## Problem

Derive the Föppl–von Kármán equations for a thin elastic sheet, find where stretching overtakes bending, and determine when a flat disc with a central fivefold disclination becomes unstable to axisymmetric buckling.

## Premises and conventions

- The sheet is isotropic, with two-dimensional Young modulus $Y$, Poisson ratio $\nu$ and bending stiffness $D$. For a homogeneous plate of Young modulus $E$ and thickness $h$, $Y=Eh$ and $D=Eh^3/[12(1-\nu^2)]$.
- In-plane displacements are $u_i$ and the deflection is $w(x,y)$. Slopes are small, and $\partial_j u_i$ is of the order of the slope squared. Hooke's law is linear.
- Tension is positive, and the pressure $p$ acts along positive $w$. Subscripts on $w$ and $\phi$ denote derivatives, and repeated indices are summed.
- The bracket is $[f,g]=f_{xx}g_{yy}+f_{yy}g_{xx}-2f_{xy}g_{xy}$.

## Step 1. Strain and energy

A line element $dx_i$ acquires in-plane components $dx_i+\partial_ju_i\,dx_j$ and height $w_i\,dx_i$. Half the change of its squared length, to leading order, is $u_{ij}dx_idx_j$ with

$$u_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i+w_iw_j).$$

The energy is

$$E=\int\Big\{\tfrac D2\big[(\nabla^2w)^2-(1-\nu)[w,w]\big]+\tfrac12\sigma_{ij}u_{ij}-pw\Big\}dA,$$

where Hooke's law reads $Yu_{xx}=\sigma_{xx}-\nu\sigma_{yy}$, $Yu_{yy}=\sigma_{yy}-\nu\sigma_{xx}$, $Yu_{xy}=(1+\nu)\sigma_{xy}$.

## Step 2. Force balance

Varying $u_i$ gives $\partial_j\sigma_{ij}=0$. This is satisfied by an Airy function:

$$\sigma_{xx}=\phi_{yy},\qquad \sigma_{yy}=\phi_{xx},\qquad \sigma_{xy}=-\phi_{xy}.$$

Now vary $w$. Since $\tfrac12[w,w]=\partial_x(w_xw_{yy})-\partial_y(w_xw_{xy})$ is a divergence, it contributes boundary terms alone. The term $(\nabla^2w)^2$ gives $D\nabla^4w$. The stretching term is $\int\sigma_{ij}w_i\,\partial_j\delta w\,dA$; integration by parts turns it into $-\int\sigma_{ij}w_{ij}\,\delta w\,dA$ in the interior, because $\partial_j\sigma_{ij}=0$. Inserting the Airy function,

$$\boxed{D\nabla^4w=p+[\phi,w]}$$

## Step 3. Compatibility

For single-valued $u_i$, the in-plane displacements cancel from the combination

$$\partial_y^2u_{xx}+\partial_x^2u_{yy}-2\partial_x\partial_yu_{xy}=w_{xy}^2-w_{xx}w_{yy}=-\tfrac12[w,w].$$

By Hooke's law the left side equals $\nabla^4\phi/Y$. Hence

$$\boxed{\nabla^4\phi=-\tfrac Y2[w,w]=-YK}$$

where $K=w_{xx}w_{yy}-w_{xy}^2$ is the Gaussian curvature to leading order in the slopes.

## Step 4. Bending–stretching crossover

Impose the cap $w=w_0(1-r^2/R^2)$ on a disc whose edge is free of in-plane traction. Then $K=4w_0^2/R^4$. The regular solution of Step 3 with $\sigma_{rr}=\phi'/r=0$ at $r=R$ is

$$\phi'=\frac{YK}{16}\,r(R^2-r^2).$$

Inserting this in the energy gives

$$E_{\rm bend}=\frac{4\pi(1+\nu)Dw_0^2}{R^2},\qquad E_{\rm stretch}=\frac{\pi Yw_0^4}{24R^2},$$

$$\frac{E_{\rm stretch}}{E_{\rm bend}}=\frac{Yw_0^2}{96(1+\nu)D}.$$

Stretching therefore dominates this cap when $w_0>\sqrt{96(1+\nu)}\,\sqrt{D/Y}$. For the homogeneous plate this height is $h\sqrt{8/(1-\nu)}$. 

At fixed $w_0/R$ and $\nu$ the ratio is proportional to

$$\Gamma=\frac{YR^2}{D},$$

which is the control number.

## Step 5. Flat disc with a fivefold disclination

Remove a wedge of angle $s=\pi/3$ and join the cut faces. The remaining angle $2\pi-s$ is stretched to $2\pi$, so to first order in $s$ the flat disc has

$$u_{rr}=U',\qquad u_{\theta\theta}=\frac Ur+\frac s{2\pi},$$

with $U(r)$ the radial displacement. Eliminating $U$ gives $(ru_{\theta\theta})'-u_{rr}=s/2\pi$. With $\sigma_{rr}=\phi'/r$ and $\sigma_{\theta\theta}=\phi''$, Hooke's law turns this into

$$r(\nabla^2\phi)'=\frac{Ys}{2\pi}.$$

This is the radial form of $\nabla^4\phi=Ys\,\delta(\mathbf r)$. With deflection included, the second equation becomes $\nabla^4\phi=Ys\,\delta(\mathbf r)-\tfrac Y2[w,w]$.

Finite elastic energy at the centre and a free edge select

$$\phi'=\frac{Ys}{4\pi}\,r\ln\frac rR,\qquad \sigma_{rr}=\frac{Ys}{4\pi}\ln\frac rR .$$

The radial stress is compressive for $r<R$ and can drive buckling.

## Step 6. Stability of the flat state

Set $p=0$ and add a small axisymmetric deflection with slope $\vartheta=w'(r)$. In-plane displacements that respond at order $w^2$ do no net work against the flat stress, which is in equilibrium with a free edge. To order $w^2$ the energy change is therefore the bending energy plus $\tfrac12\int\sigma_{rr}\vartheta^2dA$. With $x=r/R$,

$$\Delta E=\pi D\,(\mathcal N-\lambda\mathcal M),\qquad \lambda=\frac{s\Gamma}{4\pi}=\frac{\Gamma}{12},$$

$$\mathcal N=\int_0^1\Big(x\vartheta'^2+\frac{\vartheta^2}{x}\Big)dx+\nu\vartheta(1)^2,\qquad \mathcal M=\int_0^1x\ln\frac1x\,\vartheta^2dx,$$

where primes now denote $d/dx$. The flat disc is unstable once $\lambda$ exceeds $\lambda_c=\min(\mathcal N/\mathcal M)$. Stationarity of the quotient gives

$$\vartheta''+\frac{\vartheta'}x-\frac{\vartheta}{x^2}+\lambda\ln\frac1x\,\vartheta=0,\qquad \vartheta'(1)+\nu\vartheta(1)=0.$$

The differential equation is the once-integrated form of $D\nabla^4w=[\phi,w]$. The edge condition states that the radial bending moment vanishes.

## Step 7. Threshold equation

Put $x=e^{-t}$. The equation becomes $\vartheta_{tt}-\vartheta+\lambda te^{-2t}\vartheta=0$. The solution regular at the centre is, up to a constant factor,

$$\vartheta=\sum_{n\ge0}(-\lambda)^ne^{-(2n+1)t}P_n(t),\qquad P_0=1.$$

Equating powers of $\lambda$ for $n\ge1$,

$$P_n''-2(2n+1)P_n'+4n(n+1)P_n=tP_{n-1}.$$

This fixes each polynomial, starting with $P_1=t/8+3/32$. The same terms arise by iterating

$$f(t)=1-\frac\lambda2\int_t^\infty\big(1-e^{-2(\tau-t)}\big)\tau e^{-2\tau}f(\tau)\,d\tau,\qquad f=e^t\vartheta.$$

Since $\tfrac12\int_0^\infty\tau e^{-2\tau}d\tau=\tfrac18$, the $n$-th term of $f$ is bounded by $(\lambda/8)^n/n!$, and the series converges for every $\lambda$.

At the edge $t=0$ and $\vartheta'(x)=-\vartheta_t$, so $\lambda_c$ is the smallest positive root of

$$\boxed{\sum_{n\ge0}(-\lambda)^n\big[(2n+1+\nu)P_n(0)-P_n'(0)\big]=0},\qquad \Gamma_c=12\lambda_c .$$

## Numerical illustration: a graphene-like disc

Take a model honeycomb monolayer with assumed parameters $Y=$ 350 N/m, $D=$ 1.5 eV, $\nu=$ 0.2 and bond length $b=$ 0.14 nm. The disc has radius $R=$ 5 nm and one pentagon at its centre.

1. **Threshold.** Summing through $n=8$ gives $\lambda_c=$ 10.9, hence $\Gamma_c=$ 131.
2. **Elastic length.** $\sqrt{D/Y}=$ 0.0262 nm.
3. **Threshold radius.** $R_c=\sqrt{\Gamma_c}\,\sqrt{D/Y}=$ 0.300 nm.
4. **The given disc.** $\Gamma=YR^2/D=$ 3.64 × 10⁴, which is 278 times $\Gamma_c$.

The flat state of the model disc is therefore unstable, and an axisymmetric deflection lowers its energy. The radius $R_c$ is less than three assumed bond lengths, so it is a length of the continuum model and does not describe an atomically resolved disc. The given disc has a radius of 35.7 bond lengths.

How does the buckling threshold depend on the Poisson ratio? The plot shows $\Gamma_c$ against $\nu$ for the fivefold disclination, $s=\pi/3$, with the series summed through $n=8$; the vertical line marks the assumed $\nu=$ 0.2. The threshold rises with $\nu$, and the flat disc is unstable to axisymmetric buckling above the curve.

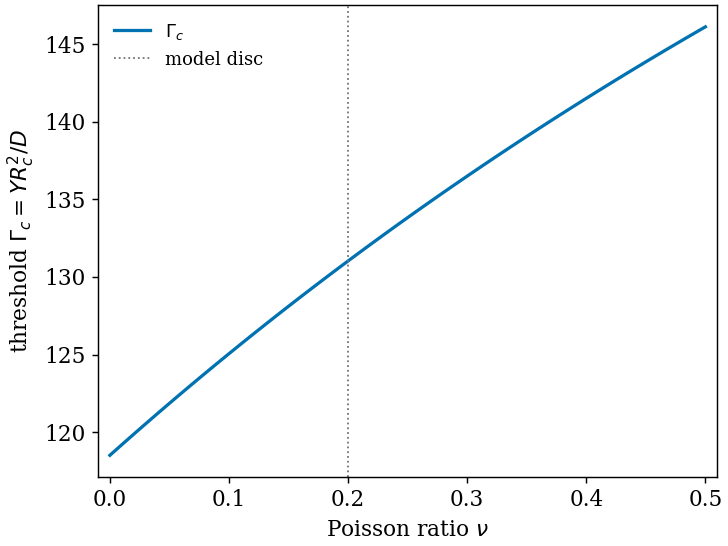

**Answer:** within the model, the flat fivefold disclination is unstable to axisymmetric buckling for $YR^2/D>$ 131, that is, for $R>$ 0.300 nm.